# Orange-peel coupling on a staircase: dropping the single ripple

The coupling formula for in-plane layers assumes that every interface is one sine wave. A stepped substrate offers terraces and risers instead. I want to know what the sharper shape does to the coupling in an Fe/MgO/Fe stack.

## Premises and the one-ripple result

I take $z$ along the normal of the mean film plane and $x$ in that plane, across the steps. Nothing depends on $y$. Layer 1 (thickness $t_1$) lies below a nonmagnetic spacer of thickness $s$, and layer 2 (thickness $t_2$) lies above it. Their magnetisations are uniform and rigid, $\mathbf M_i=e_iM_i\hat{\mathbf x}$ with $e_i=\pm1$ and $M_i>0$. The angle $\theta$ between them is therefore 0 or $\pi$, and $\cos\theta=e_1e_2$.

All four interfaces are conformal: each is displaced along $z$ by the same zero-mean profile $\eta(x)$. I keep the energy to second order in $\eta$. I use SI units with $\mathbf H=-\nabla\varphi$, and energies are per area of the mean plane.

An interface carries the magnetic surface charge $\mathbf M\cdot\mathbf n$, with $\mathbf n$ pointing out of the magnet. Per area of the mean plane this is

$$
\sigma=-e_iM_i\,\eta'(x)\ \text{(top of layer } i),\qquad
\sigma=+e_iM_i\,\eta'(x)\ \text{(bottom of layer } i).
$$

The charge is already first order in $\eta$. To second order in the energy I can therefore place it on the mean planes.

A sheet with charge $q\cos kx$ at $z=0$ has the potential

$$
\varphi=\frac{q}{2k}\cos(kx)\,e^{-k|z|}.
$$

It satisfies Laplace's equation off the sheet, and its normal derivative jumps by $-q\cos kx$ across it.

Now the assumption enters: $\eta=h\sin kx$, so $\eta'=hk\cos kx$. At a height $z$ above the top of layer 1, the two charged faces of that layer together give

$$
\varphi_1=-\frac{e_1M_1h}{2}\cos(kx)\,e^{-kz}\left(1-e^{-kt_1}\right).
$$

The interaction energy is $\mu_0$ times the average of $\sigma_2\varphi_1$, summed over the faces of layer 2 at $z=s$ and $z=s+t_2$. The average of $\cos^2kx$ is $1/2$, so

$$
E=-J\cos\theta,\qquad
J=\frac{\mu_0M_1M_2h^2k}{4}\,e^{-ks}\left(1-e^{-kt_1}\right)\left(1-e^{-kt_2}\right).
$$

Positive $J$ favours parallel layers. The self-energies of the layers do not depend on $e_1e_2$ and drop out.

## Letting the profile have harmonics

I keep every other premise and replace the sine by a general profile of period $L=2\pi/k$:

$$
\eta(x)=\sum_{n\ge1}h_n\sin(nkx+\phi_n).
$$

The potential is linear in the charge, and different harmonics average to zero against each other over a period. Within one harmonic, conformality gives all interfaces the same phase $\phi_n$, which then disappears from the average. Each harmonic thus repeats the calculation above with $k\to nk$ and $h\to h_n$:

$$
J=\sum_{n\ge1}J_n,\qquad
J_n=\frac{\mu_0M_1M_2h_n^2\,nk}{4}\,e^{-nks}\left(1-e^{-nkt_1}\right)\left(1-e^{-nkt_2}\right).
$$

No term is negative. If $h$ is read as the true fundamental amplitude $h_1$, the one-ripple formula can therefore only underestimate $J$ under these premises.

The first correction is the second harmonic. With $1-u^2=(1-u)(1+u)$ for each layer factor,

$$
\frac{J_2}{J_1}=2\left(\frac{h_2}{h_1}\right)^2e^{-ks}\left(1+e^{-kt_1}\right)\left(1+e^{-kt_2}\right).
$$

The spacer damps the second harmonic by an extra $e^{-ks}$. The finite layers work the other way: the charges on their outer faces cancel less of the second harmonic than of the first.

## The staircase

For regular steps of height $a$, I subtract the mean slope. What remains is a sawtooth:

$$
\eta(x)=a\left(\frac12-\frac xL\right),\quad 0<x<L,\qquad
h_n=\frac{a}{\pi n}.
$$

So $h_2/h_1=1/2$, and the correction becomes

$$
r\equiv\frac{J_2}{J_1}=\frac12\,e^{-ks}\left(1+e^{-kt_1}\right)\left(1+e^{-kt_2}\right).
$$

Every factor that depends on $k$ grows as $k$ falls. Wider terraces therefore raise $r$, towards the limit 2 as $k\to0$.

I can also sum all the harmonics, which tells me how much the first correction leaves out. Inserting $h_n$ gives

$$
J=\frac{\mu_0M_1M_2a^2}{2\pi L}\sum_{n\ge1}\frac{e^{-nks}(1-e^{-nkt_1})(1-e^{-nkt_2})}{n}.
$$

Multiplying out the brackets leaves four series of the form $\sum u^n/n=-\ln(1-u)$ with $0<u<1$. Hence

$$
J=\frac{\mu_0M_1M_2a^2}{2\pi L}\,
\ln\frac{\left(1-e^{-k(s+t_1)}\right)\left(1-e^{-k(s+t_2)}\right)}
{\left(1-e^{-ks}\right)\left(1-e^{-k(s+t_1+t_2)}\right)}.
$$

**Check with one isolated step.** For $L\to\infty$ at fixed $a$, $s$, $t_1$ and $t_2$, the coupling energy per step and per length along $y$ tends to

$$
JL\to\frac{\mu_0M_1M_2a^2}{2\pi}\ln\frac{(s+t_1)(s+t_2)}{s(s+t_1+t_2)}.
$$

This can be found without Fourier series. Each riser is a line charge of size $M_ia$ per length, with opposite signs on the top and bottom faces of a layer. Two line charges $\lambda$ and $\lambda'$ at distance $d$ interact with energy $-(\mu_0\lambda\lambda'/2\pi)\ln d$ per length, up to a constant that cancels here. Adding the four pairs between the layers reproduces the logarithm.

In the same limit $J_1L$ vanishes as $k^2t_1t_2$. The single ripple thus loses the isolated-step coupling altogether, and for wide terraces the second harmonic alone is no repair.

## Size in the Fe/MgO/Fe stack

I model the stack with an MgO thickness of 1.5 nm, a lower Fe layer of 5 nm and an upper Fe layer of 3 nm. The step period is 10 nm. Both Fe layers get an assumed magnetisation of 1.7 × 10⁶ A/m, and the steps an assumed height of 0.2 nm. The absolute couplings below belong to this model. The ratio $r$ contains neither the magnetisation nor the step height.

| Quantity | Value |
|---|---:|
| fundamental amplitude $h_1=a/\pi$ | 0.0637 nm |
| one-ripple coupling $J_1$ | 7.31 × 10⁻⁷ J/m² |
| first correction $J_2$ | 1.71 × 10⁻⁷ J/m² |
| sum of all harmonics $J$ | 9.67 × 10⁻⁷ J/m² |
| $r=J_2/J_1$ | 0.234 |
| total correction $(J-J_1)/J_1$ | 0.323 |

The second harmonic supplies more than half of the total correction at this period.

To express this as a field, I hold layer 1 along $+x$ and apply a flux density $B$ along $x$. The part of the energy that depends on $e_2$ is $-(J+M_2t_2B)e_2$. Its two states are degenerate at $B=-J/(M_2t_2)$. The magnitude of this offset is 1.43 × 10⁻⁴ T from the fundamental alone and 1.90 × 10⁻⁴ T from the full staircase.

The step period matters strongly. With the layers unchanged, I get:

| Step period (nm) | First correction $J_2/J_1$ | Total correction $(J-J_1)/J_1$ |
|---:|---:|---:|
| 5 | 0.0778 | 0.0867 |
| 10 | 0.234 | 0.323 |
| 20 | 0.524 | 1.03 |

At the longest period in the table, the total correction exceeds the one-ripple coupling itself. There I would use the logarithm. If I allow the second harmonic to reach a fraction 0.1 of the fundamental, the step period may be at most 5.71 nm for these thicknesses.

The coupling per area is plotted against the step period for the full staircase, for the fundamental alone and for the first two harmonics, with 1.5 nm of MgO, Fe layers of 5 nm and 3 nm, a magnetisation of 1.7 × 10⁶ A/m and a step height of 0.2 nm held fixed. The three curves nearly coincide at the shortest periods. Towards wide terraces the fundamental falls well below the full sum, and the second harmonic closes only part of the gap.

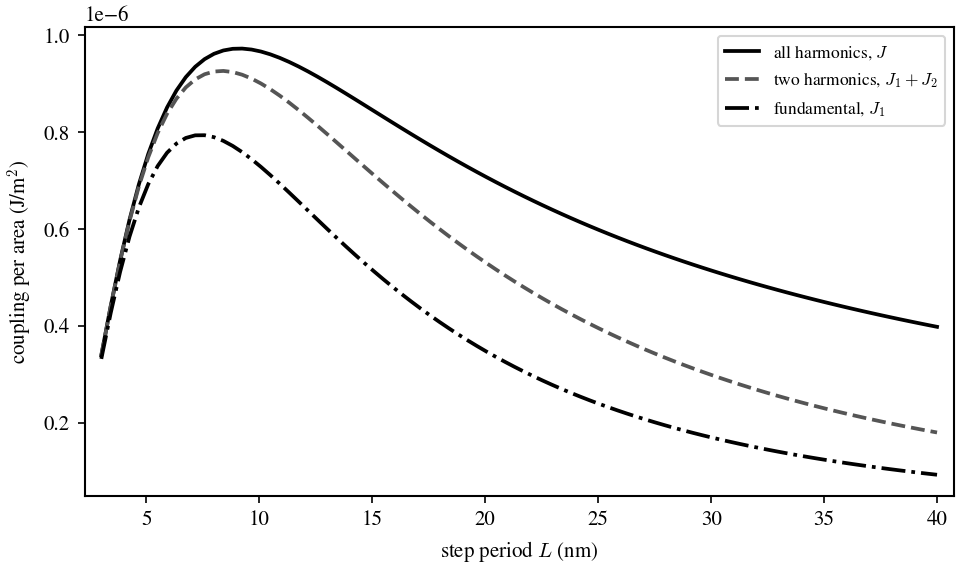

## Two ways to misread the correction

**The amplitude.** The comparison above uses the fundamental amplitude $h_1=a/\pi$. If I instead insert half the peak-to-valley height, $h=a/2$, the one-ripple formula returns $(\pi^2/4)J_1$. For the main stack this is 1.87 times the full staircase result. The sign of the error has flipped: the shape correction raises the coupling, but this choice of $h$ overshoots it.

**The sharpness of the riser.** Suppose each vertical riser becomes a straight ramp of width $w<L$, again on all four interfaces. The slope $\eta'$ then consists of a constant, which has no harmonics, and a box of height $a/w$ and width $w$ at each step. Its Fourier integral gives

$$
h_n=\frac{a}{\pi n}\,\frac{\sin(nkw/2)}{nkw/2},\qquad
\frac{h_2}{h_1}=\frac12\cos\frac{kw}{2}.
$$

The first correction is therefore multiplied by $\cos^2(kw/2)$. With an assumed ramp width of 2 nm in the main stack, it falls from 0.234 to 0.153. At $w=L/2$ it vanishes, because the profile is then a symmetric triangle wave and has no second harmonic.

For conformal steps with sharp risers I therefore take $h_1=a/\pi$ as the amplitude of the fundamental, and the logarithm as the sum of all harmonics.